# Source resistance of a coupled cap and channel

**Model.** Two uniform conducting sheets of width $W$ lie one above the other on $0\le x\le L$: the cap (index 1) and the channel (index 2). Their sheet resistances are $R_1,R_2>0$. The barrier between them has the specific resistivity $\rho>0$ (resistance times area).

Premises:

- The current is steady and uniform across the width.
- Each sheet is ohmic and has one potential $V_i(x)$ at each $x$.
- The barrier conducts normal to the sheets, with current density $(V_1-V_2)/\rho$ from cap to channel; $\rho$ is independent of position and bias.

$J_i(x)$ is the conventional current per unit width in sheet $i$, positive along $+x$. A prime means $d/dx$. Abbreviations:

$$u=V_1-V_2,\qquad R_\Sigma=R_1+R_2,\qquad R_p=\frac{R_1R_2}{R_\Sigma}.$$

## Problem 1. The transfer length

Find a closed equation for the barrier voltage $u$. Express both sheet currents through $u$ and the total current.

**Solution.** Ohm's law in each sheet and charge conservation in a strip $dx$ give

$$V_1'=-R_1J_1,\qquad V_2'=-R_2J_2,\qquad J_2'=-J_1'=\frac{u}{\rho}. \tag{1}$$

By the last relation $J=J_1+J_2$ is constant; the terminal current is $JW$. The difference of the first two is

$$u'=R_2J_2-R_1J_1. \tag{2}$$

Differentiate once more and insert $J_1'$ and $J_2'$:

$$u''=\frac{u}{a^2},\qquad a=\sqrt{\frac{\rho}{R_1+R_2}}. \tag{3}$$

The solutions $e^{\pm x/a}$ vary on the scale $a$, the transfer length. Solving (2) together with $J_1+J_2=J$,

$$J_1=\frac{R_2J-u'}{R_\Sigma},\qquad J_2=\frac{R_1J+u'}{R_\Sigma}. \tag{4}$$

Where $u'=0$ the current divides as between two parallel resistors. From here on $\lambda=L/a$.

## Problem 2. The terminal voltage

Find a combination of $V_1$ and $V_2$ that is linear in $x$. Use it to express $V=V_1(0)-V_2(L)$ through the end values of $u$.

**Solution.** Take the weighted mean

$$\bar V=\frac{R_2V_1+R_1V_2}{R_\Sigma}.$$

By (1),

$$\bar V'=-\frac{R_1R_2\,(J_1+J_2)}{R_\Sigma}=-R_pJ,$$

so $\bar V(0)-\bar V(L)=R_pJL$. Inverting the definitions of $\bar V$ and $u$,

$$V_1=\bar V+\frac{R_1}{R_\Sigma}u,\qquad V_2=\bar V-\frac{R_2}{R_\Sigma}u.$$

Evaluate the first at $x=0$, the second at $x=L$, and subtract:

$$V=R_pJL+\frac{R_1u(0)+R_2u(L)}{R_\Sigma}. \tag{5}$$

No boundary condition has been used. The voltage is the drop across the two sheets in parallel plus one term from each end.

## Problem 3. Current in by the cap, out by the channel

The current $J>0$ enters the cap at $x=0$ and leaves the channel at $x=L$. The other two ends are open. Find $u(x)$ and $J_2(x)$, and locate the current transfer in a long structure.

**Solution.** The boundary conditions are $J_1(0)=J$, $J_2(0)=0$, $J_1(L)=0$, $J_2(L)=J$. By (2),

$$u'(0)=-R_1J,\qquad u'(L)=R_2J.$$

Write the solution of (3) as $u=A\cosh[(L-x)/a]+B\cosh(x/a)$. Each term has zero slope at one end, so the conditions separate: $A=JaR_1/\sinh\lambda$ and $B=JaR_2/\sinh\lambda$. Thus

$$u(x)=Ja\,\frac{R_1\cosh[(L-x)/a]+R_2\cosh(x/a)}{\sinh\lambda}, \tag{6}$$

and from (4)

$$J_2(x)=\frac{J}{R_\Sigma}\left[R_1+\frac{R_2\sinh(x/a)-R_1\sinh[(L-x)/a]}{\sinh\lambda}\right].$$

Since $u>0$, the channel current rises monotonically from $0$ to $J$.

For $\lambda\gg1$, dropping terms of order $e^{-\lambda}$,

$$\frac{J_2}{J}\simeq\frac{R_1}{R_\Sigma}\left(1-e^{-x/a}\right)+\frac{R_2}{R_\Sigma}\,e^{-(L-x)/a}.$$

The transfer takes place in two steps. The fraction $R_1/R_\Sigma$ crosses the barrier within a few $a$ of the entry. The remaining fraction $R_2/R_\Sigma$ crosses within a few $a$ of the exit.

## Problem 4. The resistance

Find $R=V/(JW)$ for the connection of Problem 3. How does it depend on $\rho$?

**Solution.** The end values of (6) are

$$u(0)=Ja\,\frac{R_1\cosh\lambda+R_2}{\sinh\lambda},\qquad u(L)=Ja\,\frac{R_1+R_2\cosh\lambda}{\sinh\lambda}.$$

Insert them in (5) and divide by $J$:

$$\boxed{RW=\frac{R_1R_2}{R_1+R_2}\,L+a\,\frac{(R_1^2+R_2^2)\cosh(L/a)+2R_1R_2}{(R_1+R_2)\sinh(L/a)}} \tag{7}$$

The result is symmetric under $R_1\leftrightarrow R_2$. Call the first term the parallel term and the second the transfer term. At fixed $L$, $R_1$, $R_2$, the barrier enters through $\lambda\propto\rho^{-1/2}$:

$$\frac{RW}{L}=R_p+\frac{1}{R_\Sigma\lambda}\left[(R_1^2+R_2^2)\coth\lambda+\frac{2R_1R_2}{\sinh\lambda}\right]. \tag{8}$$

The functions $1/\lambda$, $\coth\lambda$ and $1/\sinh\lambda$ are positive and decreasing. Hence $RW$ rises monotonically with $\rho$, from $R_pL$ at $\rho\to0$ to infinity at $\rho\to\infty$.

## Problem 5. Three limits

Evaluate (7) for (a) $L\ll a$, (b) $L\gg a$, (c) $R_1\to0$.

**Solution.**

(a) Use $\coth\lambda=1/\lambda+\lambda/3+O(\lambda^3)$ and $1/\sinh\lambda=1/\lambda-\lambda/6+O(\lambda^3)$. The $1/\lambda$ terms give $a^2R_\Sigma/L=\rho/L$. The terms linear in $L$, including the parallel term, add to

$$\frac{L}{R_\Sigma}\left[R_1R_2+\frac{R_1^2+R_2^2-R_1R_2}{3}\right]=\frac{R_\Sigma L}{3}.$$

Therefore

$$RW=\frac{\rho}{L}+\frac{R_\Sigma L}{3}\left[1+O(\lambda^2)\right].$$

The leading term of $R$ is $\rho/(WL)$, the resistance of a barrier of area $WL$.

(b) Dropping terms of order $e^{-\lambda}$,

$$RW\simeq R_pL+\frac{aR_1^2}{R_\Sigma}+\frac{aR_2^2}{R_\Sigma}. \tag{9}$$

By (5) the second term belongs to the entry and the third to the exit. Both are independent of $L$ and proportional to $\sqrt\rho$.

(c) The cap becomes an equipotential and $a\to\sqrt{\rho/R_2}$:

$$RW=\sqrt{\rho R_2}\,\coth\!\left(L\sqrt{R_2/\rho}\right).$$

The parallel term vanishes, but $RW$ stays above $\sqrt{\rho R_2}$ at every finite length.

## Problem 6. The length of least resistance

By Problem 5, $R$ diverges both for $L\to0$ and, when $R_1>0$, for $L\to\infty$. Find its minimum at fixed $R_1$, $R_2$, $\rho$.

**Solution.** Differentiate (7):

$$\frac{d(RW)}{dL}=R_p-\frac{R_1^2+R_2^2+2R_1R_2\cosh\lambda}{R_\Sigma\sinh^2\lambda}.$$

Define $k=R_\Sigma/\sqrt{R_1R_2}$, so that $R_1^2+R_2^2=R_1R_2(k^2-2)$. With $\sinh^2\lambda=\cosh^2\lambda-1$,

$$\frac{d(RW)}{dL}=R_p\,\frac{(\cosh\lambda-1)^2-k^2}{\sinh^2\lambda}.$$

The numerator changes sign once, from negative to positive, at $\cosh\lambda=1+k$. The minimum lies at

$$L_*=a\,\operatorname{arcosh}(1+k). \tag{10}$$

There $\sinh\lambda=\sqrt{k(k+2)}$ and $(R_1^2+R_2^2)\cosh\lambda+2R_1R_2=R_1R_2\,k(k+2)(k-1)$. Hence

$$R_{\min}W=aR_p\left[\operatorname{arcosh}(1+k)+(k-1)\sqrt{k(k+2)}\right]. \tag{11}$$

## Problem 7. A contact that reaches both sheets

Let the contact at $x=0$ join cap and channel, with the exit unchanged. Find the resistance $R_b$ and compare it with (7).

**Solution.** Now $u(0)=0$ and $u'(L)=R_2J$, so

$$u=JaR_2\,\frac{\sinh(x/a)}{\cosh\lambda}.$$

Equation (5) gives

$$R_bW=R_pL+\frac{aR_2^2}{R_\Sigma}\tanh\lambda. \tag{12}$$

This rises monotonically from zero with $L$. The minimum of Problem 6 is thus a consequence of the open channel end at $x=0$.

Subtract (12) from (7) over the common denominator $R_\Sigma\sinh\lambda\cosh\lambda$:

$$(R-R_b)W=\frac{a\,(R_1\cosh\lambda+R_2)^2}{R_\Sigma\sinh\lambda\cosh\lambda}>0.$$

Contacting both sheets lowers the resistance at every length. For $\lambda\gg1$ the saving tends to $aR_1^2/R_\Sigma$, the entry term of (9). The exit term remains.

## Problem 8. Source resistance of a GaAs pseudomorphic HEMT

A model pseudomorphic high-electron-mobility transistor (HEMT) has an n-doped GaAs cap above a barrier and a strained channel. The source metal feeds the end of the cap at $x=0$, with zero contact resistance assumed. The cap ends at $x=L$, the edge of the gate recess. From there the channel runs uncovered for a length $L_r$ to the gate, with its sheet resistance assumed unchanged.

The layout is $W$ = 100 µm, $L$ = 1.5 µm, $L_r$ = 0.1 µm. The static dielectric constant of GaAs at 300 K is $\varepsilon_r$ = 12.87 (compiled value, Rakita 2019). The following parameters are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Cap thickness $t$ | 50 nm |
| Cap donor density $N$, fully ionised | 5 × 10¹⁸ cm⁻³ |
| Cap mobility $\mu_1$ | 1500 cm²/(V s) |
| Band bending $\phi$ at the free cap surface | 0.7 V |
| Channel sheet density $n_s$ | 2 × 10¹² cm⁻² |
| Channel mobility $\mu_2$ | 6000 cm²/(V s) |
| Barrier resistivity $\rho$ | 10⁻⁶ Ω cm² |

Treat the cap surface in the depletion approximation and take the cap as neutral down to the barrier.

(a) Find $R_1$, $R_2$ and $a$. (b) Find the source resistance $R_s$. (c) Find the best cap length. (d) At what $\rho$ does $RW$ equal $R_2L$, the value for a directly fed channel without cap?

**Solution.**

(a) With $q$ the elementary charge, Poisson's equation for the charge density $qN$ gives $\phi=qNd^2/(2\varepsilon_r\varepsilon_0)$. The depleted depth is $d$ = 14.1 nm, less than $t$. Then

$$R_1=\frac{1}{q\mu_1N(t-d)},\qquad R_2=\frac{1}{q\mu_2n_s}.$$

This gives $R_1$ = 232 Ω, $R_2$ = 520 Ω and $R_p$ = 160 Ω per square. From (3), $a$ = 0.365 µm and $\lambda$ = 4.11.

(b) Electrons enter by the cap, so the conventional current has $J<0$. Equations (1) are linear, and (7) holds for either sign.

The parallel term is 0.241 Ω mm and the transfer term is 0.161 Ω mm. Their sum is $RW$ = 0.402 Ω mm, of which the transfer term makes up 40 %.

At $x=L$ the whole current is in the channel, so the uncovered section adds in series:

$$R_s=R+\frac{R_2L_r}{W}.$$

Hence $R_sW$ = 0.454 Ω mm and $R_s$ = 4.54 Ω.

(c) Here $k$ = 2.17. Equations (10) and (11) give $L_*$ = 0.663 µm and $R_{\min}W$ = 0.311 Ω mm. The given cap is longer than $L_*$, so shortening it towards $L_*$ lowers $R_s$.

The cap length $L$ is varied in the plot of (7) and (12), at fixed $R_1$ = 232 Ω, $R_2$ = 520 Ω and $\rho$ = 10⁻⁶ Ω cm². The curve $RW$ follows the short limit of Problem 5 at small $L$, passes through its minimum at $L_*$ and then approaches the straight line (9). With a contact to both sheets there is no minimum: $R_bW$ rises monotonically and stays below $RW$, by a gap that tends to $aR_1^2/R_\Sigma$ = 0.026 Ω mm.

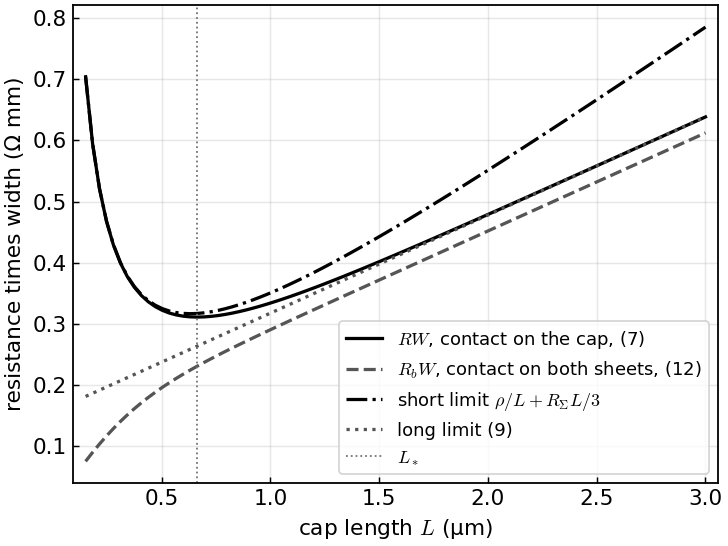

(d) Since $R_p<R_2$, the monotonic rise found in Problem 4 gives one crossing. Setting the right side of (8) equal to $R_2$ and solving numerically yields $\lambda$ = 1.65. Then $\rho=R_\Sigma L^2/\lambda^2$ = 6.2 × 10⁻⁶ Ω cm². Above this value the path through the cap has the higher resistance.

The table repeats (7) and (12) for two further assumed barriers, one on each side of the first.

| $\rho$ (Ω cm²) | $a$ (µm) | $RW$ (Ω mm) | $R_bW$ (Ω mm) | $R_s$ (Ω) |
|---|---|---|---|---|
| 10⁻⁷ | 0.115 | 0.290 | 0.282 | 3.42 |
| 10⁻⁶ | 0.365 | 0.402 | 0.372 | 4.54 |
| 10⁻⁵ | 1.15 | 1.04 | 0.598 | 10.9 |

In the last row $RW$ exceeds $R_2L$ = 0.780 Ω mm, while $R_bW$ stays below it.

## Problem 9. Transconductance and cutoff frequency of the HEMT

For the intrinsic transistor of Problem 8 assume a transconductance $g_m/W$ = 600 mS/mm, capacitances $C_{gs}/W$ = 0.8 pF/mm and $C_{gd}/W$ = 0.2 pF/mm, and zero output conductance. Assume a drain access that mirrors the source access, $R_d=R_s$, both independent of frequency.

With the output short-circuited, find the low-frequency terminal transconductance $g_{\rm ext}$ and the extrapolated cutoff frequency, defined as $f_T=\lim_{f\to0}f\,|I_d/I_g|$.

**Solution.** Let $v$ and $v_d$ be the intrinsic gate–source and drain–source signal voltages, with time factor $e^{i\omega t}$ and $\omega=2\pi f$. The currents into gate and drain are

$$I_g=i\omega C_{gs}v+i\omega C_{gd}(v-v_d),\qquad I_d=g_mv-i\omega C_{gd}(v-v_d).$$

The short circuit imposes $v_d=-I_dR_d-(I_d+I_g)R_s$.

For $\omega\to0$, $I_d=g_mv$ and $v_d=-g_m(R_s+R_d)v$. The terminal gate voltage is $v+I_dR_s=(1+g_mR_s)v$. To first order in $\omega$, $I_g=i\omega v\,[C_{gs}+C_{gd}(1+g_m(R_s+R_d))]$. With $R_d=R_s$,

$$g_{\rm ext}=\frac{g_m}{1+g_mR_s},\qquad f_T=\frac{g_m}{2\pi\,[C_{gs}+C_{gd}(1+2g_mR_s)]}.$$

For $R_s=0$ these are $g_{\rm ext}/W$ = 600 mS/mm and $f_T$ = 95.5 GHz. With the source resistances of Problem 8:

| $\rho$ (Ω cm²) | $g_mR_s$ | $g_{\rm ext}/W$ (mS/mm) | $f_T$ (GHz) |
|---|---|---|---|
| 10⁻⁷ | 0.205 | 498 | 88.2 |
| 10⁻⁶ | 0.272 | 472 | 86.1 |
| 10⁻⁵ | 0.652 | 363 | 75.7 |

The access resistances divide the transconductance by $1+g_mR_s$ and the cutoff frequency by $1+2g_mR_s\,C_{gd}/(C_{gs}+C_{gd})$. Because $C_{gd}<C_{gs}$, the transconductance suffers the larger relative loss: 21 % in the middle row, against 9.8 % for $f_T$.